Dear colleague,

A two-electron ion with nuclear charge $Z$ has a closed-form energy estimate, $E=-(Z-5/16)^2$, if both electrons share one 1s function of adjustable size. Below I derive it, find the charge above which it proves that the second electron is bound, and apply it to C$^{4+}$.

## Premises

I use atomic units: lengths in bohr, energies in hartree. The nucleus is a fixed point charge, the electrons are nonrelativistic, and only Coulomb forces act:

$$H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac{Z}{r}.$$

The trial state is a closed-shell Slater determinant. Both electrons occupy

$$\varphi_\zeta(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \zeta>0,$$

with opposite spins. The spatial part $\varphi_\zeta(r_1)\varphi_\zeta(r_2)$ is symmetric and the singlet spin part is antisymmetric, so the Pauli principle is satisfied. Since $H$ contains no spin, the energy is

$$E(\zeta)=2\langle\varphi_\zeta|h|\varphi_\zeta\rangle+J,\qquad J=\iint\frac{\varphi_\zeta^2(r_1)\,\varphi_\zeta^2(r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

By the variational principle, $E(\zeta)$ is an upper bound to the lowest singlet energy $E_0$ of $H$.

## One-electron terms

All radial integrals follow from $\int_0^\infty r^n e^{-cr}dr=n!/c^{\,n+1}$ for $c>0$. The normalisation is

$$4\zeta^3\int_0^\infty r^2e^{-2\zeta r}dr=4\zeta^3\,\frac{2}{(2\zeta)^3}=1 .$$

For the kinetic energy I integrate by parts. The surface term vanishes because $\varphi_\zeta$ decays exponentially and $r^2\varphi_\zeta\varphi_\zeta'$ vanishes at the origin. With $\varphi_\zeta'=-\zeta\varphi_\zeta$,

$$-\tfrac12\langle\varphi_\zeta|\nabla^2|\varphi_\zeta\rangle=\tfrac12\int|\nabla\varphi_\zeta|^2d^3r=\frac{\zeta^2}{2}.$$

The nuclear attraction is

$$-Z\cdot4\zeta^3\int_0^\infty r\,e^{-2\zeta r}dr=-Z\cdot\frac{4\zeta^3}{4\zeta^2}=-Z\zeta .$$

Hence $\langle\varphi_\zeta|h|\varphi_\zeta\rangle=\zeta^2/2-Z\zeta$.

## The repulsion

The density $\varphi_\zeta^2$ is spherical. By Newton's shell theorem, the charge inside radius $r$ acts as if it sat at the centre, and each shell outside contributes its charge divided by its own radius. The potential of one electron's density is therefore

$$V_\zeta(r)=\frac{4\zeta^3}{r}\int_0^r s^2e^{-2\zeta s}ds+4\zeta^3\int_r^\infty s\,e^{-2\zeta s}ds .$$

The two terms are, in order,

$$\frac{1}{r}-e^{-2\zeta r}\left(\frac1r+2\zeta+2\zeta^2r\right)\quad\text{and}\quad e^{-2\zeta r}\left(\zeta+2\zeta^2r\right).$$

Their sum is

$$V_\zeta(r)=\frac1r-e^{-2\zeta r}\left(\frac1r+\zeta\right).$$

Averaging this potential over the other electron's density gives

$$J=4\zeta^3\int_0^\infty\left[r e^{-2\zeta r}-r e^{-4\zeta r}-\zeta r^2e^{-4\zeta r}\right]dr
=4\zeta\left(\frac14-\frac1{16}-\frac1{32}\right)=\frac58\,\zeta .$$

## The best exponent

Collecting the terms and completing the square,

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta=(\zeta-\zeta_*)^2-\zeta_*^2,\qquad \zeta_*=Z-\frac5{16}.$$

For $Z>5/16$ the value $\zeta_*$ is positive and hence allowed. The square is then smallest at $\zeta=\zeta_*$, which gives

$$\boxed{E_*=-\left(Z-\tfrac{5}{16}\right)^2}$$

The repulsion thus enters $E(\zeta)$ as a reduction of the nuclear charge by $5/16$ for each electron. This is the screening. Had we kept the unscreened exponent $\zeta=Z$, the energy would have been higher by $(Z-\zeta_*)^2=(5/16)^2$, whatever the value of $Z$.

## When is the second electron bound?

If one electron is taken to infinity and left at rest, the other settles into the hydrogenic ground state with energy $-Z^2/2$. By the Hunziker-van Winter-Zhislin theorem, the continuum of $H$ starts at this energy. An upper bound below it therefore proves that a bound state exists. The condition is

$$\left(Z-\tfrac5{16}\right)^2>\frac{Z^2}{2}.$$

For $Z>5/16$ both $Z-5/16$ and $Z$ are positive, so I may take positive roots: $Z-5/16>Z/\sqrt2$. Solving for $Z$,

$$Z>Z_c=\frac{5/16}{1-1/\sqrt2}=\frac{5}{16}\left(2+\sqrt2\right).$$

For $0<Z\le5/16$ the energy $E(\zeta)$ is positive for every $\zeta>0$, so no binding is found there either. The critical charge of this trial function is $Z_c=$ 1.067.

The energy difference $E_*+Z^2/2$ between the one-exponent bound and the continuum threshold is plotted against the nuclear charge, with the exponent at its best value $\zeta_*$ for each $Z$. It falls through zero at $Z_c$, and only to the right of this charge does the bound lie below the threshold and prove binding.

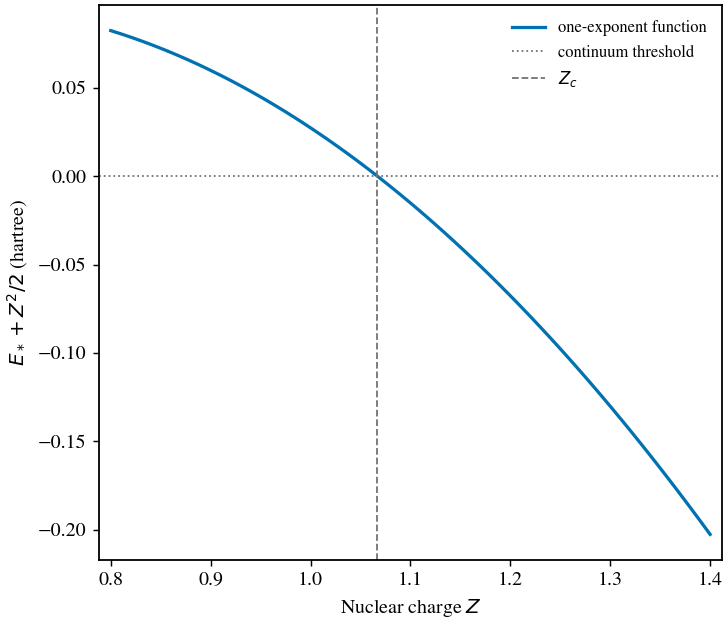

## What the result says about H$^-$

For $Z=1$, which lies below $Z_c$, the formula gives −0.4727 hartree, above the threshold of $-1/2$ hartree. An upper bound above the threshold leaves binding undecided. A trial function with two different exponents settles the matter:

$$\Psi=\varphi_1(r_1)\varphi_b(r_2)+\varphi_b(r_1)\varphi_1(r_2),$$

again multiplied by the singlet spin function. With $S=\langle\varphi_1|\varphi_b\rangle$, its energy is

$$E_\Psi=\frac{h_{11}+h_{bb}+2S\,h_{1b}+J_{1b}+K_{1b}}{1+S^2}.$$

Here $J_{1b}$ is the repulsion between the densities $\varphi_1^2$ and $\varphi_b^2$, and $K_{1b}$ is the self-repulsion integral of the product $\varphi_1\varphi_b$. For $Z=1$, $\varphi_1$ is an eigenfunction of $h$ with eigenvalue $-1/2$. Hence $h_{11}=-1/2$ and $h_{1b}=-S/2$, while $h_{bb}=b^2/2-b$ from the one-electron result above. Adding $1/2$ to $E_\Psi$ gives

$$E_\Psi+\frac12=\frac{b^2/2-b-S^2/2+J_{1b}+K_{1b}}{1+S^2}.$$

The remaining integrals use what we already have:

- The overlap is $S=4b^{3/2}\int_0^\infty r^2e^{-(1+b)r}dr=8b^{3/2}/(1+b)^3$.
- Averaging $V_1$ over $\varphi_b^2$ gives $J_{1b}=b-b^3(2+b)/(1+b)^3$.
- The product $\varphi_1\varphi_b$ equals $S$ times the normalised 1s density of exponent $(1+b)/2$. Therefore $K_{1b}=\frac58\cdot\frac{1+b}{2}\,S^2$.

I choose $b=1/4$. Then $S=$ 0.512, $J_{1b}=$ 0.232 and $K_{1b}=$ 0.1024, and the energy is $E_\Psi=$ −0.5122 hartree. This lies below $-1/2$, so $H$ has a bound state at $Z=1$. The value $Z_c$ is thus a limit of the one-exponent function, and H$^-$ is bound under the stated premises.

## Your ion: C$^{4+}$

Here $Z=$ 6, which exceeds $Z_c$, so the one-exponent function proves binding. The screened exponent is $\zeta_*=$ 5.6875. The contributions to the energy are:

| Contribution | Formula | Value (hartree) |
|---|---|---|
| Kinetic energy | $\zeta_*^2$ | 32.3477 |
| Nuclear attraction | $-2Z\zeta_*$ | −68.2500 |
| Electron repulsion | $5\zeta_*/8$ | 3.5547 |
| Total | $-\zeta_*^2$ | −32.3477 |

With one electron removed, C$^{5+}$ has the energy $-Z^2/2=$ −18.00 hartree. The difference is

$$I_*=\zeta_*^2-\frac{Z^2}{2},$$

which equals 14.3477 hartree, or 390.42 eV. The C$^{5+}$ energy is an exact eigenvalue under the premises, whereas the C$^{4+}$ energy is an upper bound. Therefore $I_*$ is a lower bound to the energy needed to remove one electron from ground-state C$^{4+}$ in this fixed-nucleus, nonrelativistic description.